Lateral pressure threshold for fracture of a fine line: when bulk strength gives the wrong answer

A spray or a collapsing bubble can push a gate line sideways. If the line is brittle, it breaks when the bending stress somewhere along its height reaches the strength of that place. The threshold therefore needs two inputs: a stress from mechanics and a strength that belongs to the place of fracture. This tutorial shows what happens when the second input is taken from the wrong place.

The line and the conventions

The model is a polysilicon gate line of width w = 30 nm and height H = 120 nm, standing on a dielectric and long in the direction along the wafer. All forces and moments are counted per unit length of line.

• z is the height above the bottom interface, so z = 0 at the interface and z = H at the top.
• x is measured across the line from its mid-plane, so the side faces lie at x = −w/2 and x = +w/2.
• p is the net lateral pressure: the pressure on the face x = −w/2 minus the pressure on the face x = +w/2. It is uniform over the height and along the line.
• The line is linearly elastic and clamped at its base until it breaks. The bending stress varies linearly across the width.
• The load is treated as static. Weight, residual stress and the ambient pressure common to all faces are set to zero.
• Strength means nominal strength: the largest tensile bending stress, calculated for the full width w, at which a section parts.

The bulk strength of the polysilicon is assumed to be σ_B = 3000 MPa. It describes a body of the material without an interface and without the defects considered below.

A made-up test reading completes the data. Witness lines with the same width and the same bottom interface, but a height H_w = 150 nm, break at a net pressure p_w = 8 MPa. They part along the bottom interface.

WRONG ATTEMPT: the threshold obtained here is wrong

Line 1. The pressure exerts a force pH per unit length, acting at mid-height. The moment at the base is M = pH²/2.

Line 2. A rectangular section of width w has a section modulus w²/6 per unit length. The largest bending stress at the base is σ = 6M/w² = 3pH²/w².

Line 3. The line is made of polysilicon, so it breaks when σ reaches the bulk strength σ_B.

Line 4. The threshold is p_B = σ_B w²/(3H²) = 62.5 MPa.

Wrong conclusion: the gate line withstands any net lateral pressure below 62.5 MPa.

The symptom

Apply the same recipe to the witness lines. With H_w in place of H, it predicts fracture at

σ_B w²/(3H_w²) = 40 MPa.

The reading is 8 MPa. The prediction is too high by a factor of 5.

Could the geometry be to blame? To keep the bulk strength and still match the reading, the width would have to be

H_w √(3p_w/σ_B) = 13.4 nm,

whereas the stated width is 30 nm. With the stated dimensions and the bending model, the strength has to change.

A limiting case exposes the same fault without any reading. Let the bottom interface lose its tensile strength. Under the premises above, the line then has nothing to resist the overturning moment, and its threshold must fall to zero. The result of Line 4 stays at 62.5 MPa, because it contains no property of the interface.

The shape of a plot of threshold against height would not reveal the slip. For a fixed width and a fixed base strength, the right and the wrong thresholds both vary as 1/H². They differ in the prefactor, so an absolute pressure is needed to tell them apart.

The faulty line

Line 3 is at fault. Lines 1 and 2 give the correct stress at the base, but Line 3 compares it with the strength of a polysilicon body. The base of the line is an interface, and the moment pH²/2 has to pass through it. At the pressure claimed in Line 4, the interface would have to carry a tensile stress of 3000 MPa. The witness reading shows that it parts at a lower stress.

The mended derivation

Step 1: the moment at any height. Cut the line at height z. A strip of height du at height u > z carries the force p du and has the lever arm u − z about the cut. Adding the strips from z to H gives

M(z) = ∫ p(u − z) du = p(H − z)²/2.

Step 2: the stress at any height. Let σ(z) be the magnitude of the bending stress at the side faces. The stress is linear in x, so its magnitude at a distance |x| from the mid-plane is 2σ(z)|x|/w. Its moment about the mid-plane is

∫ [2σ(z)x/w] x dx = σ(z)w²/6, taken from x = −w/2 to x = +w/2.

Setting this equal to M(z) gives

σ(z) = 3p(H − z)²/w².

The face that receives the higher pressure is in tension, and the opposite face is in compression. At z = 0 the formula returns the base stress 3pH²/w².

Step 3: a strength for each section. Let S(z) be the nominal strength of the section at height z. That section parts when σ(z) = S(z), which happens at the pressure S(z)w²/[3(H − z)²]. As the pressure rises from zero, the first section to reach its strength breaks the line:

p_c = minimum over z of S(z)w²/[3(H − z)²], with 0 ≤ z < H.

Step 4: interface and body. Let σ_i be the strength of the bottom interface, and let the sections above it have the strength σ_B. Among the body sections, the most heavily stressed lie directly above the interface. Without further defects, the threshold becomes

p_c = σ_f w²/(3H²), where σ_f is the smaller of σ_i and σ_B.

The familiar formula survives, but σ_f now belongs to the weaker side of the base. The bulk strength is the right choice if σ_B is smaller than σ_i.

Step 5: the interface strength from the witness lines. They parted at the interface, so their base stress at fracture was the interface strength:

σ_i = 3p_w H_w²/w² = 600 MPa.

This value is transferred to the gate line on the premise that the two kinds of line have the same nominal interface strength. It is smaller than σ_B, so the interface sets the threshold:

p_i = σ_i w²/(3H²) = 12.5 MPa.

The size of the error

For the gate line, the two answers are:

Wrong, with bulk strength: 62.5 MPa
Mended, with interface strength: 12.5 MPa

The wrong threshold is too high by 50 MPa, or by a factor of 5. Since w and H are the same in both answers, this factor is σ_B/σ_i.

Now consider a cleaning step that exerts a net lateral pressure of 20 MPa, a value chosen for this example. The wrong threshold lies above it and declares the line safe. The base stress, however, is 3pH²/w² = 960 MPa, which exceeds the interface strength. The mended model predicts fracture.

The slip also distorts a height limit. Solving the threshold formula for H at a given pressure p gives

H_max = w √[σ_f/(3p)].

At 20 MPa and the same width, the bulk strength would allow a height of 212 nm. The interface strength allows 94.9 nm. The height is overestimated by a factor of √(σ_B/σ_i) = 2.24, the square root of the error in pressure.

The threshold from the bulk strength, σ_B = 3000 MPa, is compared with the threshold from the interface strength, σ_i = 600 MPa, for lines of different height and a fixed width of 30 nm. On the logarithmic pressure axis the two curves keep the same distance at every height, and only the interface curve passes through the witness reading, from which σ_i was obtained. The cleaning pressure of 20 MPa meets the interface curve at 94.9 nm and the bulk curve only at 212 nm; between these heights the wrong threshold declares a line safe that the mended model predicts will break.

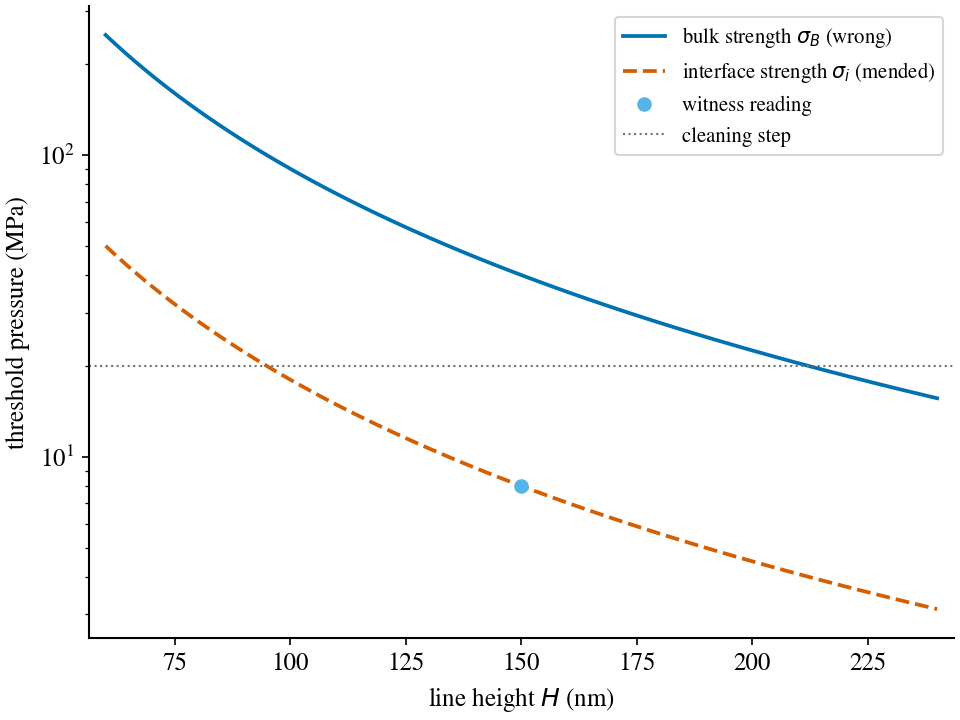

When a defect takes over

The interface is one possible weak place. Suppose the line also has a notch on its tensile face at height z_d, and the notched section has an assumed nominal strength σ_d = 400 MPa. This is below the interface strength, yet the notch does not necessarily decide the threshold, because the bending moment falls with height.

From Step 3, the notched section parts at

p_d = σ_d w²/[3(H − z_d)²].

Two positions show the competition:

Notch at z_d = 10 nm: p_d = 9.92 MPa. This is below p_i, so the notch sets the threshold.
Notch at z_d = 30 nm: p_d = 14.8 MPa. This is above p_i, so the interface parts first.

The changeover follows from p_d = p_i, which requires (1 − z_d/H)² = σ_d/σ_i. Hence

z* = H[1 − √(σ_d/σ_i)] = 22.0 nm.

A notch of this strength below z* sets the threshold. Above z*, the interface does. For the lower of the two notches, the bulk-strength answer is too high by a factor of 6.30, a larger error than for the interface alone.

How to choose the strength

First find the place of fracture. Then insert the strength of that place and the bending stress at its height. If a test line parts at its base, σ_f = 3pH²/w² converts the breaking pressure into the strength needed for another line with the same width and the same nominal base strength. If it parts at height z, use 3p(H − z)²/w² instead. The base formula would overstate the strength of that section by a factor of H²/(H − z)², with H the height of the test line.

For the gate line with the interface as its weak place, the threshold is p_c = σ_i w²/(3H²) = 12.5 MPa.